\section*{Optimum thickness of a metal layer with current on one side}

\subsection*{Result}

A plane metal layer of thickness $t$ has a tangential magnetic field $H_0$ on its front face and none on its back face. Its surface resistance $R$, divided by the value $R_s$ for infinitely thick metal, is
\begin{equation}
\frac{R}{R_s}=F(x)=\frac{\sinh 2x+\sin 2x}{\cosh 2x-\cos 2x},\qquad x=\frac{t}{\delta},
\label{eq:result}
\end{equation}
where $\delta$ is the skin depth. The global minimum lies at
\begin{equation}
t_{\mathrm{opt}}=\frac{\pi}{2}\,\delta,\qquad \frac{R_{\min}}{R_s}=\tanh\frac{\pi}{2}=0.917 .
\label{eq:optimum}
\end{equation}
A layer of this thickness has a surface resistance 8.3\,\% below that of infinitely thick metal.

For a model metal ground layer at 100~GHz with an assumed resistivity $\rho=100~\Omega\,\mathrm{nm}$, the skin depth is 503~nm, the optimum thickness is 791~nm, and the surface resistance falls from 0.199~$\Omega$ for thick metal to 0.182~$\Omega$ at the optimum.

\subsection*{Premises and conventions}

The metal fills $0<z<t$. Fields vary with $z$ alone and carry the time factor $e^{j\omega\tau}$, where $\tau$ is time and $\omega=2\pi f$; phasors are peak amplitudes. The metal obeys the local Ohm law $E_x=\rho J_x$ with real $\rho$, has permeability $\mu_0$, and its displacement current is dropped. The magnetic field $H_y=H$ satisfies $H(0)=H_0$ and $H(t)=0$. With
\begin{equation}
\delta=\sqrt{\frac{2\rho}{\omega\mu_0}},\qquad R_s=\frac{\rho}{\delta},\qquad \gamma=\frac{1+j}{\delta},
\label{eq:defs}
\end{equation}
the surface impedance is $Z=E_x(0)/H_0$, and $R=\operatorname{Re}Z$.

Amp\`ere's law gives $J_x=-dH/dz$. Integrated over the thickness, it shows that the current per unit width is $H(0)-H(t)=H_0$. Comparing layers at equal $H_0$ therefore means comparing them at equal current.

\subsection*{Wrong attempt: the back face treated as a short circuit}

\textbf{This derivation is wrong, and so is its conclusion.}

The layer is read as a section of transmission line, with $E_x$ as the voltage, $H$ as the current and $\rho\gamma$ as the characteristic impedance. A load impedance $Z_L$ at the back face appears at the front as
\begin{equation}
Z=\rho\gamma\,\frac{Z_L+\rho\gamma\tanh\gamma t}{\rho\gamma+Z_L\tanh\gamma t}.
\label{eq:line}
\end{equation}
``There is no field behind the layer, so the load is zero.'' Setting $Z_L=0$ gives
\begin{equation}
Z_{\mathrm{wrong}}=\rho\gamma\tanh\gamma t .
\label{eq:wrongZ}
\end{equation}
Since $\rho\gamma=(1+j)R_s$, the real part is
\begin{equation}
\frac{R_{\mathrm{wrong}}}{R_s}=G(x)=\frac{\sinh 2x-\sin 2x}{\cosh 2x+\cos 2x}.
\label{eq:wrongR}
\end{equation}
Its derivative is
\begin{equation}
G'(x)=\frac{4\sinh 2x\,\sin 2x}{(\cosh 2x+\cos 2x)^2}.
\label{eq:wrongderivative}
\end{equation}
Thus $G$ rises from zero to a maximum at $x=\pi/2$, where $G=\coth(\pi/2)=1.09$. The later maxima, at $x=(n+\tfrac12)\pi$ with $n=1,2,\dots$, have the smaller heights $\coth[(n+\tfrac12)\pi]$.

Wrong conclusion: the thickness $\pi\delta/2$ is the worst choice, and the ground layer should be made as thin as possible, because its resistance then tends to zero.

\subsection*{The symptom}

For small $x$, Eq.~(\ref{eq:wrongR}) gives
\begin{equation}
G(x)=\frac{4x^3}{3}+\dots
\label{eq:wrongthin}
\end{equation}
A vanishing layer would carry a fixed current without loss. This contradicts a lower bound that needs no solution of the field equation.

With $H(t)=0$, no power leaves through the back face. The power entering per unit area, $\tfrac12R|H_0|^2$, is therefore equal to the heat $\tfrac12\rho\int_0^t|J_x|^2dz$. The current per width is $H_0$, so the Cauchy--Schwarz inequality gives
\begin{equation}
|H_0|^2=\left|\int_0^tJ_x\,dz\right|^2\le t\int_0^t|J_x|^2\,dz .
\label{eq:cauchy}
\end{equation}
Hence
\begin{equation}
R\ge\frac{\rho}{t},\qquad\text{or}\qquad \frac{R}{R_s}\ge\frac1x .
\label{eq:bound}
\end{equation}
The right side grows without limit as $x\to0$, whereas $G$ vanishes.

The opposite limit does not reveal the slip: both $F$ and $G$ tend to 1 as $x\to\infty$. The thin-layer limit separates them.

\subsection*{The faulty line}

The fault is the step $Z_L=0$ between Eqs.~(\ref{eq:line}) and~(\ref{eq:wrongZ}). A zero load means $E_x(t)=0$ with a magnetic field still present at the back face. The field that belongs to Eq.~(\ref{eq:wrongZ}) is
\begin{equation}
H_{\mathrm{wrong}}(z)=H_0\,\frac{\cosh\gamma(t-z)}{\cosh\gamma t},
\qquad H_{\mathrm{wrong}}(t)=\frac{H_0}{\cosh\gamma t}\ne0 .
\label{eq:wrongfield}
\end{equation}
It describes a layer backed by a perfect electric conductor. The current per width in the layer itself is then $H_0(1-1/\cosh\gamma t)$, which tends to zero with $t$; the perfect conductor carries the rest. That is why the loss disappears.

The stated premise is $H(t)=0$. In the line picture the current at the end is zero, so the end is an open circuit: $Z_L\to\infty$. Equation~(\ref{eq:line}) then gives $\coth$ in place of $\tanh$.

\subsection*{Mended derivation}

Faraday's law reads $dE_x/dz=-j\omega\mu_0H$. Inserting $E_x=\rho J_x=-\rho\,dH/dz$ gives
\begin{equation}
\frac{d^2H}{dz^2}=\frac{j\omega\mu_0}{\rho}\,H=\gamma^2H,
\label{eq:diffusion}
\end{equation}
because $(1+j)^2=2j$. The solution with $H(0)=H_0$ and $H(t)=0$ is
\begin{equation}
H(z)=H_0\,\frac{\sinh\gamma(t-z)}{\sinh\gamma t}.
\label{eq:field}
\end{equation}
Its derivative supplies the current density,
\begin{equation}
J_x(z)=\gamma H_0\,\frac{\cosh\gamma(t-z)}{\sinh\gamma t},
\label{eq:current}
\end{equation}
and therefore the surface impedance
\begin{equation}
Z=\frac{\rho J_x(0)}{H_0}=\rho\gamma\coth\gamma t=(1+j)R_s\coth[(1+j)x].
\label{eq:rightZ}
\end{equation}
The identity
\begin{equation}
\coth[(1+j)x]=\frac{\sinh2x-j\sin2x}{\cosh2x-\cos2x}
\label{eq:coth}
\end{equation}
turns the real part of Eq.~(\ref{eq:rightZ}) into Eq.~(\ref{eq:result}).

\paragraph{Check by the heat produced.} Put $u=(t-z)/\delta$. The squared moduli are $|\cosh(1+j)u|^2=\tfrac12(\cosh2u+\cos2u)$ and $|\sinh(1+j)x|^2=\tfrac12(\cosh2x-\cos2x)$, and $|\gamma|^2=2/\delta^2$. Thus
\begin{equation}
\frac{\rho}{R_s|H_0|^2}\int_0^t|J_x|^2dz
=\frac{2\int_0^x(\cosh2u+\cos2u)\,du}{\cosh2x-\cos2x}=F(x),
\label{eq:heat}
\end{equation}
in agreement with the impedance.

\paragraph{Check for a thin layer.} Expansion of Eq.~(\ref{eq:result}) gives
\begin{equation}
F(x)=\frac1x+\frac{4x^3}{45}+\dots,
\label{eq:rightthin}
\end{equation}
whose leading term is the bound~(\ref{eq:bound}), the resistance of a uniform current.

\paragraph{The minimum.} In the derivative of $F$, the numerator is
\begin{equation}
2(\cosh^22x-\cos^22x)-2(\sinh2x+\sin2x)^2=-4\sinh2x\,\sin2x,
\end{equation}
so that
\begin{equation}
F'(x)=-\frac{4\sinh2x\,\sin2x}{(\cosh2x-\cos2x)^2}.
\label{eq:derivative}
\end{equation}
The sign of $F'$ is opposite to that of $\sin2x$. In each interval $n\pi<x<(n+1)\pi$, with $n=0,1,2,\dots$, $F$ first falls and then rises, with its minimum at $x=(n+\tfrac12)\pi$. There $\sin2x=0$ and $\cos2x=-1$, and
\begin{equation}
F\!\left[(n+\tfrac12)\pi\right]=\frac{\sinh(2n+1)\pi}{\cosh(2n+1)\pi+1}=\tanh\!\left[(n+\tfrac12)\pi\right].
\label{eq:minima}
\end{equation}
These values increase with $n$. The lowest has $n=0$, which proves Eq.~(\ref{eq:optimum}).

\paragraph{The useful range.} From Eq.~(\ref{eq:result}), $F<1$ is equivalent to
\begin{equation}
\sin2x+\cos2x<e^{-2x}.
\label{eq:window}
\end{equation}
$F$ falls from infinity to its minimum on $0<x<\pi/2$ and rises to $\coth\pi>1$ at $x=\pi$. Within $0<x<\pi$ it therefore crosses 1 once on each side of the optimum, at $x=1.14$ and $x=2.75$. In the model layer, thicknesses between 0.575~$\mu$m and 1.38~$\mu$m give less resistance than infinitely thick metal.

The mended ratio $F$ has its minimum where the wrong ratio $G$ has its maximum, at $x=\pi/2$; both are plotted against $x=t/\delta$, together with the lower bound $1/x$ and the thick-metal value 1. Towards thin layers $F$ rises close to the bound, whereas $G$ drops below it. Towards thick layers both curves approach 1.

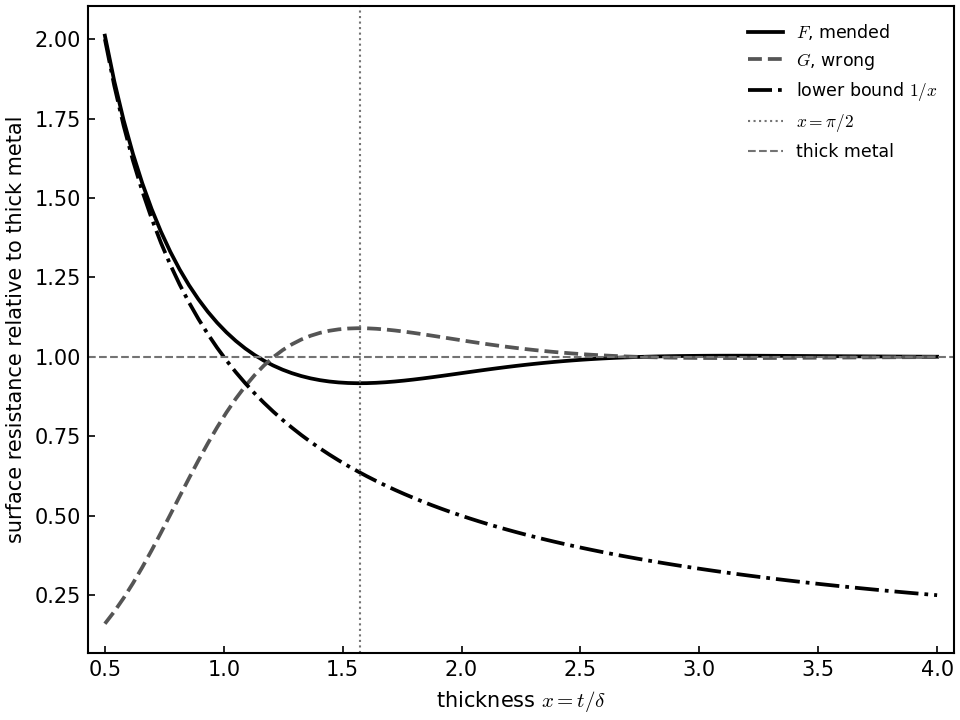

\paragraph{Opposed current in thick metal.} As $t\to\infty$, Eq.~(\ref{eq:current}) becomes $J_x=\gamma H_0e^{-\gamma z}$. Its part in phase with the total current is
\begin{equation}
\operatorname{Re}\frac{J_x}{H_0}=\frac{e^{-z/\delta}}{\delta}\left(\cos\frac z\delta+\sin\frac z\delta\right),
\label{eq:phase}
\end{equation}
which is negative for $3\pi/4<z/\delta<7\pi/4$. Metal at these depths produces heat while its current subtracts from the in-phase total.

\subsection*{Size of the error in the ground layer}

Take the model layer introduced above and compare a thin choice, $t=200$~nm, with the optimum. The two formulas give:

\begin{center}
\begin{tabular}{cccc}
\hline
$t$ (nm) & $R_{\mathrm{wrong}}$ ($\Omega$) & $R$ ($\Omega$) & $R_{\mathrm{wrong}}/R$\\
\hline
200 & 0.0164 & 0.501 & 0.0326\\
791 & 0.217 & 0.182 & 1.19\\
\hline
\end{tabular}
\end{center}

At 200~nm the wrong formula is too low by a factor of 30.6. Its value also lies below the bound $\rho/t=0.500~\Omega$, while the mended value lies above it. At the optimum the wrong formula is too high by 18.9\,\%, since the ratio there is $\coth^2(\pi/2)$.

The design error follows from the mended column. Thinning the layer from 791~nm to 200~nm, as the wrong conclusion recommends, multiplies its surface resistance by 2.75. At equal current, the heat per unit area rises by the same factor.